Question: How far does a flanged round exhaust reach?

At a gas-cylinder changeout station I have a flanged opening of radius a = 75 mm drawing Q = 0.15 m³/s. The valve connection is on its axis, 250 mm away. How does the air speed there scale with distance, radius and flow? Would a narrower opening help?

Answer

Assume steady, incompressible, irrotational flow in an unobstructed half-space, with air at rest at infinity. The flange is an infinite plane, and the normal velocity across the opening is uniform, v₀ = Q/(πa²). Let x > 0 be the axial distance and v the speed toward the opening.

Dimensional analysis

Laplace's equation for the velocity potential and its boundary conditions contain one length, a, and one speed, v₀. Hence v = v₀f(s), with s = x/a.

To find f, treat each area element dA as a sink drawing v₀dA from the half-space. At distance r it induces the speed v₀dA/(2πr²), with no flow through the flange. For a ring of radius ρ, r² = x² + ρ², dA = 2πρ dρ, and axial projection gives a factor x/r. Integrating ρ from 0 to a,

v = v₀ ∫ xρ dρ/(x² + ρ²)^(3/2) = v₀[1 − x/√(x² + a²)].  (1)

Distance

Binomial expansion of (1) in s or in 1/s gives

x ≪ a:  v = v₀(1 − s + s³/2 − …),  (2)

x ≫ a:  v = [Q/(2πx²)]·[1 − 3/(4s²) + …].  (3)

The leading term of (3) is a point sink, with Q spread over a hemisphere. It equals the leading term of (2) at s = 1/√2, which defines the crossover. There v/v₀ = 1 − 1/√3 = 0.423.

Radius

With L = √(x² + a²) and L − x = a²/(L + x), equation (1) becomes

v = Q/[πL(L + x)].  (4)

At fixed Q and x, v therefore rises as a shrinks, but stays below the point-sink value Q/(2πx²). Wide openings, a ≫ √2·x, give v ∝ 1/a², with relative correction −x/a. Narrow ones approach the ceiling with a relative deficit 3a²/(4x²). By (4), the ceiling exceeds v by less than 10% once x > 2.72a.

Flow

Define the reach X as the distance where v equals a required capture speed u. Put Q₀ = πa²u and ε = u/v₀ = Q₀/Q. Since f falls monotonically from 1 to 0, a positive reach requires Q > Q₀. Inverting (1),

X = a(1 − ε)/√[ε(2 − ε)].  (5)

Near threshold, with δ = 1 − ε ≪ 1,

X = aδ(1 + δ²/2 + …).

For Q ≫ Q₀,

X = √[Q/(2πu)]·(1 − 3ε/4 + …),

so doubling the reach takes four times the flow at leading order. The crossover X = a/√2 lies at Q = 2.37Q₀.

Your station

With an assumed capture speed u = 0.5 m/s, the model gives:

• Face velocity: v₀ = 8.49 m/s.
• Crossover distance: 53.0 mm, so the valve, at s = 3.33, is on the far side.
• Speed at the valve: 0.358 m/s from (1), against 0.382 m/s for the point sink and 0.356 m/s with the correction in (3).
• Reach: X = 209 mm, at Q/Q₀ = 17.0.

Halving the radius at fixed Q quadruples v₀ but raises the speed at the valve by 4.9%. No radius suffices, because the point-sink ceiling is itself below u. To meet the criterion, bring the opening within 209 mm of the valve or, by (4), raise the flow to πL(L + x)u = 0.210 m³/s.

The plot below shows the axial speed (1) against distance at fixed Q = 0.15 m³/s, for your radius, half of it and twice it, together with the point-sink ceiling Q/(2πx²). Close to the opening each curve levels off toward its own v₀, so a narrower opening is much faster there, but farther out all three approach the ceiling from below. The ceiling itself falls to u = 0.5 m/s at x = 219 mm, short of the valve at 250 mm.

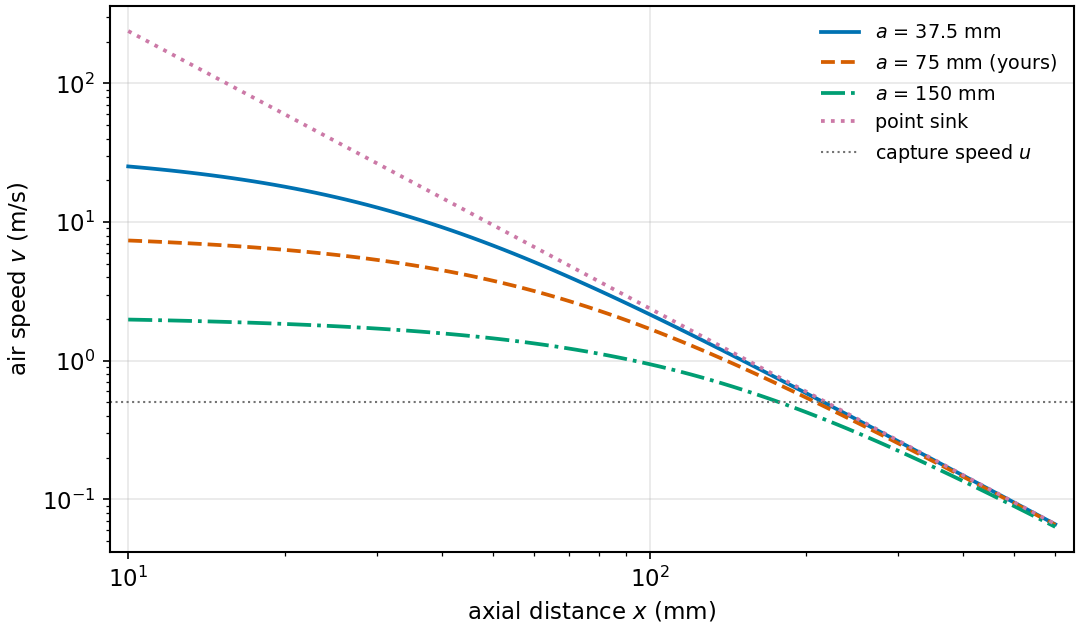

